\section*{Remote coupling to surface optical phonons}

\textbf{Lecturer:} First the conventions. A polar oxide fills $z<0$. A nonpolar medium with constant relative permittivity $\varepsilon_e>0$ fills $z>0$ and holds the carrier. The oxide has one undamped polar mode,
\begin{equation}
\varepsilon(\omega)=\varepsilon_\infty+(\varepsilon_s-\varepsilon_\infty)\frac{\omega_{TO}^2}{\omega_{TO}^2-\omega^2},\qquad \varepsilon_s>\varepsilon_\infty>0 .
\label{eps}
\end{equation}
Fields are electrostatic, units are SI, and $e>0$. The in-plane position is $\mathbf r$, the in-plane wave vector is $\mathbf q$ with $q=|\mathbf q|>0$, and the interface has area $A$ with periodic boundaries. There are no metal gate and no screening by other carriers.

\subsection*{Problem 1: the frequency of the interface mode}

\textbf{Lecturer:} Find the frequency at which the interface carries a potential without any free charge.

\paragraph{Solution.}
\textbf{Student:} I need a potential that obeys Laplace's equation on both sides and decays away from the interface. I take
\begin{equation}
\phi(\mathbf r,z,t)=\phi_0\,e^{i\mathbf q\cdot\mathbf r-i\omega t}\,e^{-q|z|} .
\label{mode}
\end{equation}
It is continuous at $z=0$. What fixes $\omega$?

\textbf{Lecturer:} The normal displacement $D_z=-\varepsilon_0\varepsilon\,\partial_z\phi$. Apart from the common phase factor it is $+\varepsilon_0\varepsilon_e q\phi_0$ just above the interface and $-\varepsilon_0\varepsilon(\omega)q\phi_0$ just below. Without free charge the two are equal, so
\begin{equation}
\varepsilon(\omega)+\varepsilon_e=0 .
\end{equation}
Insert \eqref{eps} and solve for $\omega^2$:
\begin{equation}
\omega_{SO}=\omega_{TO}\sqrt{\frac{\varepsilon_s+\varepsilon_e}{\varepsilon_\infty+\varepsilon_e}} .
\label{wso}
\end{equation}

\textbf{Student:} The oxide's bulk longitudinal mode also has an electric field. Why is its frequency not the answer?

\textbf{Lecturer:} The bulk longitudinal condition is $\varepsilon(\omega)=0$, which gives $\omega_{LO}=\omega_{TO}\sqrt{\varepsilon_s/\varepsilon_\infty}$. That is \eqref{wso} with $\varepsilon_e$ set to zero. The ratio under the root falls as $\varepsilon_e$ grows, because its derivative is $-(\varepsilon_s-\varepsilon_\infty)/(\varepsilon_\infty+\varepsilon_e)^2$, and it stays above 1. Hence $\omega_{TO}<\omega_{SO}<\omega_{LO}$.

\textbf{Student:} And the wavelength drops out?

\textbf{Lecturer:} Yes. The factor $q$ cancels between the two displacements, so in this model each $\mathbf q$ has the same frequency.

\subsection*{Problem 2: the energy gained from the oxide lattice}

\textbf{Lecturer:} Fix a point charge $Q$ at distance $z$ from the interface, inside the medium $\varepsilon_e$. By how much does its energy fall when the oxide ions are allowed to relax?

\paragraph{Solution.}
\textbf{Student:} I write the potential as $\int d^2q\,(2\pi)^{-2}e^{i\mathbf q\cdot\mathbf r}\phi_q(z')$, with the charge at $\mathbf r=0$. For an oxide permittivity $\varepsilon$,
\begin{equation}
\phi_q(z')=\frac{Q}{2\varepsilon_0\varepsilon_e q}
\begin{cases}
e^{-q|z'-z|}+r\,e^{-q(z'+z)}, & z'>0,\\
t\,e^{-q(z-z')}, & z'<0 .
\end{cases}
\end{equation}
Continuity of the potential gives $1+r=t$. Continuity of $D_z$ gives $\varepsilon_e(1-r)=\varepsilon t$. Therefore
\begin{equation}
r=\frac{\varepsilon_e-\varepsilon}{\varepsilon_e+\varepsilon},\qquad
\frac{r}{\varepsilon_e}=\frac{2}{\varepsilon+\varepsilon_e}-\frac{1}{\varepsilon_e} .
\label{refl}
\end{equation}
Is the energy then $Q$ times the reflected potential?

\textbf{Lecturer:} Half of that. Build the charge up from zero to $Q$. The reflected potential grows in proportion to the charge present, and integrating it over the charge gives the factor $\tfrac12$.

Now compare two cases. With clamped ions the oxide responds with $\varepsilon_\infty$, and with relaxed ions it responds with $\varepsilon_s$. The direct term and the term $-1/\varepsilon_e$ are common to both, so they cancel in the difference. Define
\begin{equation}
\Delta=\frac{1}{\varepsilon_\infty+\varepsilon_e}-\frac{1}{\varepsilon_s+\varepsilon_e} .
\end{equation}
The relaxed energy minus the clamped energy is
\begin{equation}
U(z)=-\frac{Q^2\Delta}{2\varepsilon_0}\int\frac{d^2q}{(2\pi)^2}\,\frac{e^{-2qz}}{q}
=-\frac{Q^2\Delta}{8\pi\varepsilon_0 z} .
\label{U}
\end{equation}

\textbf{Student:} Why is there a 2 in the exponent, when the mode decays as $e^{-qz}$?

\textbf{Lecturer:} The charge's field decays by $e^{-qz}$ on the way to the interface, and the reflected field decays by the same factor on the way back.

\subsection*{Problem 3: the quantum coupling}

\textbf{Lecturer:} Let $a_{\mathbf q}$ annihilate a surface phonon. For a carrier at $(\mathbf r,z)$ write
\begin{equation}
H=\sum_{\mathbf q}\hbar\omega_{SO}\,a_{\mathbf q}^\dagger a_{\mathbf q}
+\sum_{\mathbf q}M_q(z)\left[e^{i\mathbf q\cdot\mathbf r}a_{\mathbf q}+e^{-i\mathbf q\cdot\mathbf r}a_{\mathbf q}^\dagger\right],
\label{H}
\end{equation}
with $M_q$ real. Find $M_q(z)$ for a carrier of charge $\pm e$.

\paragraph{Solution.}
\textbf{Student:} Before I accept \eqref{H}: how do you know that one oscillator frequency is enough?

\textbf{Lecturer:} Let the charge oscillate at frequency $\omega$. The boundary conditions of Problem 2 keep their form with $\varepsilon(\omega)$ in place of $\varepsilon$. The lattice part of the response is then
\begin{equation}
\frac{1}{\varepsilon_\infty+\varepsilon_e}-\frac{1}{\varepsilon(\omega)+\varepsilon_e}
=\Delta\,\frac{\omega_{SO}^2}{\omega_{SO}^2-\omega^2} .
\label{pole}
\end{equation}
This is the response of an undamped oscillator at $\omega_{SO}$. It has no other pole in $\omega^2$, and at $\omega=0$ its strength is $\Delta$.

\textbf{Student:} Then I find the energy shift of a fixed carrier from \eqref{H}. With $g=M_q e^{i\mathbf q\cdot\mathbf r}$, completing the square gives for each $\mathbf q$
\begin{equation}
\hbar\omega_{SO}a^\dagger a+ga+g^*a^\dagger
=\hbar\omega_{SO}\left(a^\dagger+\frac{g}{\hbar\omega_{SO}}\right)\left(a+\frac{g^*}{\hbar\omega_{SO}}\right)-\frac{|g|^2}{\hbar\omega_{SO}} .
\end{equation}
The shifted operators obey the same commutation relation, so the ground state drops by $M_q^2/\hbar\omega_{SO}$.

\textbf{Lecturer:} The potential \eqref{mode} gives $M_q(z)=M_q(0)e^{-qz}$. Replace the sum over $\mathbf q$ by $A\int d^2q/(2\pi)^2$ and equate the total drop to $-U(z)$ from \eqref{U} with $Q^2=e^2$:
\begin{equation}
\frac{A}{2\pi}\int_0^\infty\frac{q\,M_q(0)^2}{\hbar\omega_{SO}}\,e^{-2qz}\,dq
=\frac{e^2\Delta}{4\pi\varepsilon_0}\int_0^\infty e^{-2qz}\,dq .
\end{equation}

\textbf{Student:} Equal integrals do not make equal integrands.

\textbf{Lecturer:} At a single $z$ they do not. This equality holds for every $z>0$, and both sides are Laplace transforms in the variable $2z$. For continuous integrands the transform is unique, so they agree at each $q$:
\begin{equation}
|M_q(z)|^2=\frac{e^2\hbar\omega_{SO}}{2\varepsilon_0Aq}
\left[\frac{1}{\varepsilon_\infty+\varepsilon_e}-\frac{1}{\varepsilon_s+\varepsilon_e}\right]e^{-2qz} .
\label{M}
\end{equation}

\textbf{Student:} Shouldn't a larger $\varepsilon_s$ screen the carrier better and weaken the coupling?

\textbf{Lecturer:} Hold $\omega_{TO}$, $\varepsilon_\infty$ and $\varepsilon_e$ fixed and raise $\varepsilon_s$. The bracket grows, and by \eqref{wso} so does $\omega_{SO}$. At given $q$ and $z$ the coupling therefore becomes stronger. The extra static response comes from the ions, and their motion is what the carrier couples to.

\subsection*{Problem 4: a carrier spread over a subband}

\textbf{Lecturer:} An inversion-layer carrier has no sharp $z$. Take the trial function
\begin{equation}
\psi(z)=\sqrt{\frac{b^3}{2}}\;z\,e^{-bz/2},\qquad z>0,
\end{equation}
which vanishes at the interface and has mean depth $3/b$. Find the coupling for scattering within this subband.

\paragraph{Solution.}
\textbf{Student:} Can I average $e^{-2qz}$ in \eqref{M} over $|\psi|^2$?

\textbf{Lecturer:} No. The transition amplitude is the matrix element of $M_q(z)$ itself, so the average comes first and the square second. The amplitude is multiplied by
\begin{equation}
F(q)=\int_0^\infty\psi^2e^{-qz}\,dz=\frac{b^3}{2}\int_0^\infty z^2e^{-(b+q)z}\,dz=\left(\frac{b}{b+q}\right)^3 .
\end{equation}
The squared coupling is $|M_q(0)|^2F(q)^2$, with $F^2=[b/(b+q)]^6$.

\textbf{Student:} My average would have given $[b/(b+2q)]^3$. Which is larger?

\textbf{Lecturer:} Yours, because $(b+q)^2>b(b+2q)$.

The two factors start together at $q=0$ and separate as $q$ grows, with yours falling more slowly. They are plotted against $q/b$, so the curves hold for any $b$. At $q=b$ your average is already too large by a factor of 2.37.

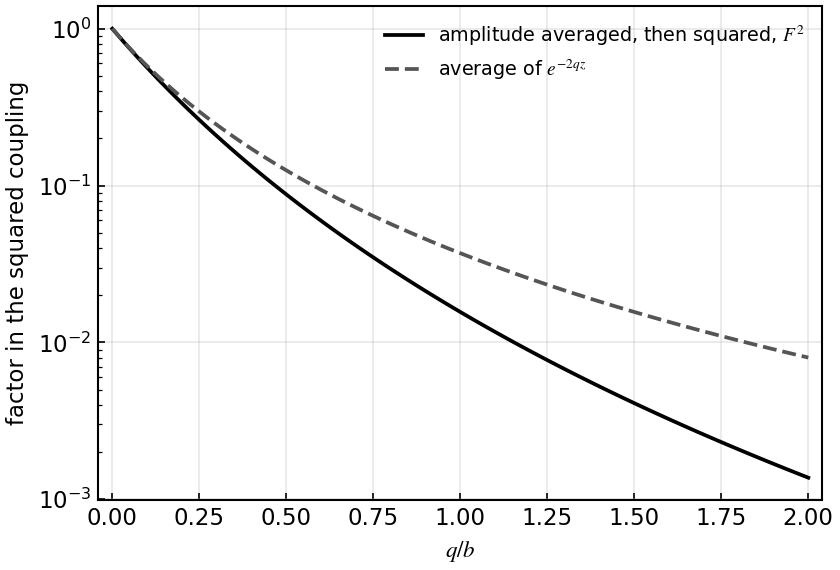

\subsection*{Problem 5: a Si inversion layer under HfO$_2$}

\textbf{Lecturer:} Represent the oxide by the single-mode model \eqref{eps} with assumed values $\varepsilon_s=20$, $\varepsilon_\infty=5$ and $\hbar\omega_{TO}=15$ meV. For Si use $\varepsilon_e=11.7$, a compiled static value at 300 K (Ioffe Institute), and treat it as constant in frequency. Assume an isotropic in-plane mass of 0.2 electron masses and $b=1$ nm$^{-1}$. The temperature is 300 K. At what rate does an electron at the subband bottom absorb surface phonons, if it stays in its valley and subband and the final states are empty?

\paragraph{Solution.}
\textbf{Student:} Should I add phonon emission?

\textbf{Lecturer:} An electron at the subband bottom has no kinetic energy to give up, so energy conservation forbids emission within the subband. For absorption, the electron starts at zero in-plane wave vector and ends at $\mathbf q$. With the Bose occupation $N=[e^{\hbar\omega_{SO}/k_BT}-1]^{-1}$, Fermi's golden rule reads
\begin{equation}
\Gamma=\frac{2\pi}{\hbar}N\sum_{\mathbf q}|M_q(0)|^2F(q)^2\,
\delta\!\left(\frac{\hbar^2q^2}{2m}-\hbar\omega_{SO}\right) .
\end{equation}
The delta function selects $q_0=\sqrt{2m\omega_{SO}/\hbar}$ and contributes the factor $m/(\hbar^2q_0)$. The sum becomes $(A/2\pi)\int q\,dq$, and the area cancels:
\begin{equation}
\Gamma=\frac{N\,m\,e^2\,\omega_{SO}\,\Delta}{2\varepsilon_0\hbar^2q_0}\left(\frac{b}{b+q_0}\right)^6 .
\label{rate}
\end{equation}

\textbf{Student:} Then the numbers follow in order:
\begin{itemize}
\item surface phonon energy $\hbar\omega_{SO}$: 20.7 meV;
\item coupling bracket $\Delta$: 0.0283;
\item phonon occupation $N$: 0.817;
\item selected wave number $q_0$: 0.329 nm$^{-1}$;
\item subband factor $F(q_0)^2$: 0.181;
\item absorption rate $\Gamma$: 9.49 ps$^{-1}$, or a lifetime $1/\Gamma$ of 105 fs.
\end{itemize}
Is that the lifetime under real HfO$_2$?

\textbf{Lecturer:} It is the lifetime in this model, since the oxide parameters, the mass and $b$ are assumed.

\textbf{Student:} What if the electron is moved away from the oxide?

\textbf{Lecturer:} Shift the whole wave function by an assumed 1 nm, and fill the gap with a nonpolar spacer of the same permittivity $\varepsilon_e$. Each amplitude gains a factor $e^{-qd}$, where $d$ is the shift. Energy conservation still selects $q_0$, so the rate is multiplied by $e^{-2q_0d}$, which is 0.518. The absorption rate becomes 4.91 ps$^{-1}$.